# Lateral profile under a mask window: response of a phosphorus well

## 1. Premises

Depth $x$ is measured from the surface of a planar target. The coordinate $y$ runs across the mask window, which is the long strip $|y|<a$.

1. The beam is uniform and normal to the surface. The dose $\Phi$ counts ions per unit area of that surface.
2. The mask is opaque and has vertical walls. An ion that strikes it never reaches the target; an ion that enters the target is unaffected by it.
3. Ions stop independently in a target that they do not alter, so their distributions add. They stay where they stop.
4. At every depth, the displacement in $y$ from the entry point is Gaussian with zero mean and the same standard deviation $\sigma$, the lateral straggle.

The unmasked profile is taken as a Gaussian with projected range $R_p$ and vertical straggle $\Delta R$:

$$N_1(x)=N_p\exp\left[-\frac{(x-R_p)^2}{2\Delta R^2}\right],\qquad N_p=\frac{\Phi}{\sqrt{2\pi}\,\Delta R}.\tag{1}$$

Its part at $x<0$ is counted as lost. Each implanted atom counts as one donor. The target holds a uniform acceptor concentration $N_B$. The well is the region where the implanted concentration $N$ exceeds $N_B$, and the junction is the contour $N=N_B$.

## 2. The profile

Define the unit Gaussian and its tail:

$$\varphi(v)=\frac{e^{-v^2/2}}{\sqrt{2\pi}},\qquad Q(v)=\int_v^\infty\varphi(t)\,dt=\tfrac12\,\mathrm{erfc}\frac{v}{\sqrt2}.$$

Ions that enter between $y'$ and $y'+dy'$ contribute $N_1(x)\,\varphi\big((y-y')/\sigma\big)\,dy'/\sigma$ at the point $(x,y)$. Integration over $-a<y'<a$ gives

$$N(x,y)=\frac{N_1(x)}{2}\left[\mathrm{erf}\frac{a-y}{\sqrt2\,\sigma}+\mathrm{erf}\frac{a+y}{\sqrt2\,\sigma}\right].\tag{2}$$

This step uses premises 1–4 and holds for any shape of $N_1$. Since $\varphi$ has unit area, $\int N\,dy=2aN_1$: lateral straggle conserves the number of ions at each depth. At the centre and at the edge of the window,

$$N(x,0)=N_1\,\mathrm{erf}\frac{a}{\sqrt2\,\sigma},\qquad N(x,a)=\frac{N_1}{2}\,\mathrm{erf}\frac{\sqrt2\,a}{\sigma}.\tag{3}$$

For $a/\sigma\to\infty$ these tend to $N_1$ and $N_1/2$. A wide window gives half the unmasked concentration at its edge.

Let $s=y-a$ be the distance under the mask and $v=s/\sigma$. Then (2) reads

$$N=N_1(x)\left[Q(v)-Q\!\left(v+\frac{2a}{\sigma}\right)\right].\tag{4}$$

The second term comes from the far edge and is at most $Q(2a/\sigma)$ for $s\ge0$. The *wide-window form* drops it: $N=N_1Q(v)$.

## 3. Tools for the reasoning

**Steepness of the tail.** Define

$$h(v)=-\frac{d\ln Q}{dv}=\frac{\varphi(v)}{Q(v)}.$$

For $v>0$, $Q(v)<\int_v^\infty(t/v)\,\varphi(t)\,dt=\varphi(v)/v$, so $h>v$. For $v\le0$ the same inequality follows from $h>0$. With $\varphi'=-v\varphi$ and $Q'=-\varphi$,

$$h'(v)=h\,(h-v)>0.\tag{5}$$

On a logarithmic scale the profile therefore steepens with distance under the mask.

**Reach of the well.** By (2), $\partial N/\partial y$ is proportional to $\varphi\big((y+a)/\sigma\big)-\varphi\big((y-a)/\sigma\big)$, which is negative for $y>0$. The junction thus lies farthest out at the depth where $N_1$ is largest. Call its distance from the mask edge at that depth the *reach* $s_j$. For a wide window,

$$s_j=\sigma u,\qquad Q(u)=r,\qquad r=\frac{N_B}{N_p}.\tag{6}$$

**Shift of the junction.** At the junction, $\partial\ln N/\partial s=-h(u)/\sigma$. Suppose a change raises $\ln(N/N_B)$ at the old junction position by a small amount. The junction moves outward until that rise is cancelled, so to first order

$$\delta s_j=\lambda\;\delta\ln\frac{N}{N_B},\qquad \lambda=\frac{\sigma}{h(u)}.\tag{7}$$

The length $\lambda$ is the local decay length of the tail.

## 4. The question

A phosphorus well is implanted at 500 keV with a dose of 2 × 10¹³ cm$^{-2}$, through a window of width $2a$ = 2000 nm in resist of height $H$ = 2000 nm. The model target has the assumed parameters $R_p$ = 600 nm, $\Delta R$ = 150 nm, $\sigma$ = 150 nm and $N_B$ = 10¹⁶ cm$^{-3}$. The resist is assumed opaque in every case. All numbers below belong to this model.

Three quantities are followed, each at the depth of the profile's peak:

- the concentration $N_e$ at the resist edge;
- the concentration $N_t$ at a probe point $s_t$ = 450 nm under the resist, where $v_t=s_t/\sigma$ = 3;
- the reach $s_j$.

**Predict the sign and size of the response to each change, made singly from the reference case. Then calculate it.**

- **A.** The dose is doubled.
- **B.** The lateral straggle is multiplied by 1.2, with $N_1$ fixed.
- **C.** The energy is raised to 600 keV.
- **D.** The window is narrowed to 150 nm.
- **E.** A second wide window is opened, leaving a resist stripe of width 750 nm.
- **F.** The beam is tilted by 5° across the window.

**Reference case.** The far-edge term is at most $Q(2a/\sigma)$ = 7.4 × 10⁻⁴¹, and the wide-window form is used. Equation (1) gives $N_p$ = 5.32 × 10¹⁷ cm$^{-3}$, so $r$ = 0.0188. Then

- $N_e=N_p/2$ = 2.66 × 10¹⁷ cm$^{-3}$;
- $N_t=N_pQ(v_t)$ = 7.18 × 10¹⁴ cm$^{-3}$;
- $u$ = 2.08 and $s_j$ = 312 nm;
- $h(u)$ = 2.44 and $\lambda$ = 61.4 nm.

Below, primed symbols denote values after a change, and $\Delta s_j=s_j'-s_j$.

## 5. Change A: twice the dose

**Reasoning.** The dose multiplies $N_1$ and leaves the bracket in (2) alone. Both $N_e$ and $N_t$ double. The junction must move outward to find the old concentration again. By (7) the shift is about $\lambda\ln2$ = 42.5 nm. The tail steepens along the way, by (5), so this estimate is an upper bound.

**Calculation.** Solve $Q(u')=r/2$. The root is $u'$ = 2.35, so $s_j'$ = 352 nm and $\Delta s_j$ = +40.5 nm. Twice the dose buys 13 % more reach.

The reach depends on $\Phi$ and $N_B$ through their ratio $r$. Halving the dose and doubling the background therefore have the same effect, $Q(u')=2r$, which gives $\Delta s_j$ = -45.0 nm. This retreat exceeds $\lambda\ln2$ in size, because the junction moves into the flatter part of the tail.

## 6. Change B: larger lateral straggle

**Reasoning.** In the wide-window form, $\sigma$ enters through $s/\sigma$. Raising it stretches the profile about the edge, so $N_e$ stays fixed. The identity $Q(-v)=1-Q(v)$ shows that the gain at a distance $s$ under the resist equals the loss at the same distance inside the window.

The ratio $r$ is unchanged, hence so is $u$. The reach grows in proportion to $\sigma$.

At a fixed point, $d\ln v=-d\ln\sigma$, so

$$\frac{\partial\ln N}{\partial\ln\sigma}=v\,h(v).\tag{8}$$

At the probe this exponent is 9.85. Treating it as constant predicts that $N_t$ rises by a factor of 6.0. As $\sigma$ grows, $v$ falls and $v\,h(v)$ falls with it, so this factor is an upper bound.

**Calculation.** With $\sigma'$ = 180 nm, the reach is $s_j'=\sigma'u$ = 374 nm, and $\Delta s_j$ = +62.4 nm. At the probe,

$$\frac{N_t'}{N_t}=\frac{Q(s_t/\sigma')}{Q(s_t/\sigma)},$$

which equals 4.60. To obtain the same reach with the old straggle, the dose would have to be multiplied by $r/Q(s_j'/\sigma)$ = 2.99. A rise of 20 % in straggle thus moves the junction farther than a doubling of the dose.

## 7. Change C: higher energy

Assume that $R_p$, $\Delta R$ and $\sigma$ all scale as $E^n$ with the energy $E$, with an assumed exponent $n$ = 0.8. All three lengths are then multiplied by $k=(E'/E)^n$ = 1.157. The peak moves to a depth of 694 nm, where the three quantities are now taken.

**Reasoning.** Two effects compete. The lateral stretch raises the tail, as in B. The vertical stretch spreads the same dose over more depth and lowers $N_p$ by the factor $1/k$, like a smaller dose in A. At the edge the lateral stretch has no effect, so $N_e$ falls. At a general point,

$$N'=\frac{N_p}{k}\,Q\!\left(\frac{s}{k\sigma}\right),\qquad \left.\frac{\partial\ln N'}{\partial\ln k}\right|_{k=1}=v\,h(v)-1.\tag{9}$$

The exponent at the probe is 8.85. It is positive, and it predicts a rise of $N_t$ by a factor of about 3.6.

Inserting (9) at $v=u$ into (7) gives, to first order in $k-1$,

$$\Delta s_j\approx(s_j-\lambda)(k-1).\tag{10}$$

Here $s_j>\lambda$, so the junction advances, by about 39.3 nm.

**Calculation.** The junction condition becomes $Q(u')=kr$, with $s_j'=k\sigma u'$. The root is $u'$ = 2.02, so $s_j'$ = 350 nm and $\Delta s_j$ = +38.5 nm. From (9), $N_e$ is multiplied by 0.864 and $N_t$ by 3.05.

**Reversal of the sign.** The factor $s_j-\lambda$ vanishes when $u\,h(u)=1$. For $u\ge0$ this product rises from zero without bound, so there is one root, $u_*$ = 0.752. It corresponds to $N_p/N_B=1/Q(u_*)$ = 4.42. Above this contrast a small rise in energy extends the reach; below it the reach shrinks. With an assumed background of 2 × 10¹⁷ cm$^{-3}$ the contrast is 2.66, and the same energy step takes the reach from 47.4 nm down to 28.4 nm.

## 8. Change D: a narrow window

Distances are measured from the edge in its new position. Write $b=2a'/\sigma$ = 1 for the new width in units of the straggle.

**Reasoning.** Narrowing removes the ions that entered farther than $2a'$ from the edge and adds none. Every concentration falls, and the junction retreats. By (4), the fraction lost is

$$\ell(v)=\frac{Q(v+b)}{Q(v)},\qquad \frac{d\ln\ell}{dv}=h(v)-h(v+b)<0,$$

where the sign follows from (5). The loss is largest at the edge, smaller at the junction and smaller still at the probe. At the old junction it is $\ell(u)$ = 0.0552. Equation (7) predicts $\Delta s_j\approx-\lambda\,\ell(u)$ = -3.4 nm.

**Calculation.** By (3), the centre of the window holds 0.383 $N_p$ and the edge holds 0.341 $N_p$. The edge value is below $N_p/2$, yet it is 0.891 of the centre value: the rule of one half has failed in both senses. Relative to the reference case, $N_e$ is multiplied by 0.683 and $N_t$ by $1-\ell(v_t)$ = 0.977.

The junction solves

$$Q(u')-Q(u'+b)=r.$$

The root is $u'$ = 2.06, so $\Delta s_j$ = -3.6 nm. The centre concentration has dropped by 62 %, the reach by 1.1 %. The well is $2(a'+s_j')$ = 767 nm wide, or 5.1 times the width of its window.

## 9. Change E: a second window

The resist now covers $0<s<w$, and a second wide window begins at $s=w$. The reach still refers to the first well.

**Reasoning.** By premise 3 the two tails add:

$$N=N_1(x)\left[Q(v)+Q\!\left(\frac{w}{\sigma}-v\right)\right].\tag{11}$$

Every concentration under the stripe rises, and the junction advances. The added term grows with $v$ while the original term falls, so the order of sensitivity found in D is reversed. The edge responds least and the probe most.

At the old junction the relative gain is $g=Q(w/\sigma-u)/r$ = 0.0929. Equation (7) predicts $\Delta s_j\approx\lambda g$ = +5.7 nm. The probe lies 300 nm from the second edge. This is less than the reference reach, so the probe ends up inside the second well.

**Calculation.** Set the bracket in (11) equal to $r$ and take the root with $v<w/2\sigma$. It is $u'$ = 2.13, so $\Delta s_j$ = +6.9 nm. The relative rise of $N_e$ is $2Q(w/\sigma)$ = 5.7 × 10⁻⁷, whereas $N_t$ is multiplied by 17.9.

**Merging of the wells.** The derivative of the bracket is $\varphi(w/\sigma-v)-\varphi(v)$. It is negative before the middle of the stripe and positive after it. The minimum at the peak depth is therefore $2N_pQ(w/2\sigma)$, here 6.61 × 10¹⁵ cm$^{-3}$. This is below $N_B$, so the wells are separate. They touch at the width $w_c$ for which

$$Q\!\left(\frac{w_c}{2\sigma}\right)=\frac r2.$$

This is the junction condition of change A. Hence $w_c$ is twice the reach at doubled dose, 705 nm. It exceeds the sum of the two isolated reaches, 624 nm, because each tail needs to supply just half of $N_B$ at the midpoint.

## 10. Change F: a tilted beam

Replace normal incidence by a beam at an angle $\theta$ to the normal, travelling toward $+y$ as it descends. Keep the dose per unit surface area fixed. Assume that the cloud of stopping points turns rigidly with the beam about the entry point. Because the model has $\Delta R=\sigma$, this cloud is circular in the $xy$ plane, and turning it amounts to moving its centre.

**Reasoning.** There are two geometric effects.

- The centre of each cloud moves to the depth $R_p\cos\theta$ and sideways by $R_p\sin\theta$. This carries both junctions toward $+y$.
- The wall at $y=-a$ casts a shadow of width $H\tan\theta$. The beam reaches the surface on $-a+H\tan\theta<y<a$.

At the *forward* edge, $y=+a$, the reach should grow by about $R_p\theta$ = 52.4 nm, with $\theta$ in radians. At the *shadowed* edge, $y=-a$, both effects act inward. The reach there should shrink by about $(H+R_p)\theta$ = 226.9 nm.

**Calculation.** Integrate the displaced cloud over the exposed strip. The result has the form (2), with the peak of $N_1$ at $R_p\cos\theta$, the same $N_p$, and effective edges at $y=a+d_+$ and $y=-a+d_-$, where

$$d_+=R_p\sin\theta,\qquad d_-=H\tan\theta+R_p\sin\theta.\tag{12}$$

Measure $s$ outward from each resist edge. At the peak depth the wide-window form gives

$$N_{\text{forward}}=N_p\,Q\!\left(\frac{s-d_+}{\sigma}\right),\qquad N_{\text{shadowed}}=N_p\,Q\!\left(\frac{s+d_-}{\sigma}\right).$$

Each flank is translated without change of shape. The forward reach is $s_j+d_+$ = 364 nm, and the shadowed reach is $s_j-d_-$ = 84.6 nm. The well narrows by $d_--d_+=H\tan\theta$ = 175 nm. The resist height enters the shadowed reach and drops out of the forward one. The shadowed junction comes back to the resist edge when $d_-=s_j$, at a tilt of 6.85°.

## 11. Collected answers

| Change | $N_e'/N_e$ | $N_t'/N_t$ | $\Delta s_j$ predicted (nm) | $\Delta s_j$ calculated (nm) |
|---|---|---|---|---|
| A: dose doubled | 2 | 2 | +42.5 | +40.5 |
| B: larger straggle | 1 | 4.60 | +62.4 | +62.4 |
| C: higher energy | 0.864 | 3.05 | +39.3 | +38.5 |
| D: narrow window | 0.683 | 0.977 | -3.4 | -3.6 |
| E: second window | 1.00 | 17.9 | +5.7 | +6.9 |
| F: forward edge | 1.27 | 2.97 | +52.4 | +52.3 |
| F: shadowed edge | 0.130 | 0.00234 | -226.9 | -227.3 |

A change of concentration at the junction (A, D, E) moves it by about $\lambda$ times the change in $\ln N$. A lateral stretch (B) moves it in proportion to $s_j$. A rise in energy (C) combines a stretch with a dilution, and for a small rise the shift has the sign of $s_j-\lambda$. A translation of the effective edge (F) passes to the junction one for one.

Compared with the reference profile ($\sigma$ = 150 nm, $\Phi$ = 2 × 10¹³ cm$^{-2}$), a doubled dose (A) lifts the whole tail by one factor, whereas a larger straggle (B) leaves the edge fixed and gains with distance under the resist. The plot shows $N$ at the peak depth against $s$, and each reach is the point where a curve first falls to $N_B$ = 10¹⁶ cm$^{-3}$. The narrow window (D) departs from the reference mainly near the edge and the second window (E) mainly beyond the junction, so neither moves the junction much.

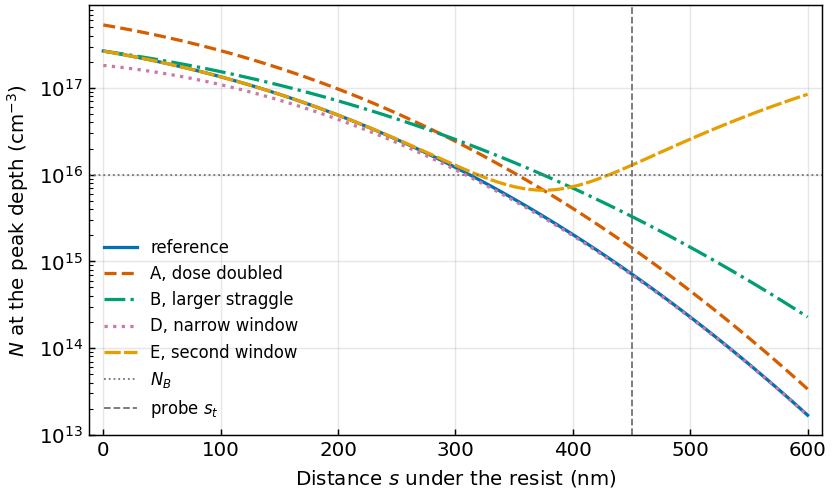

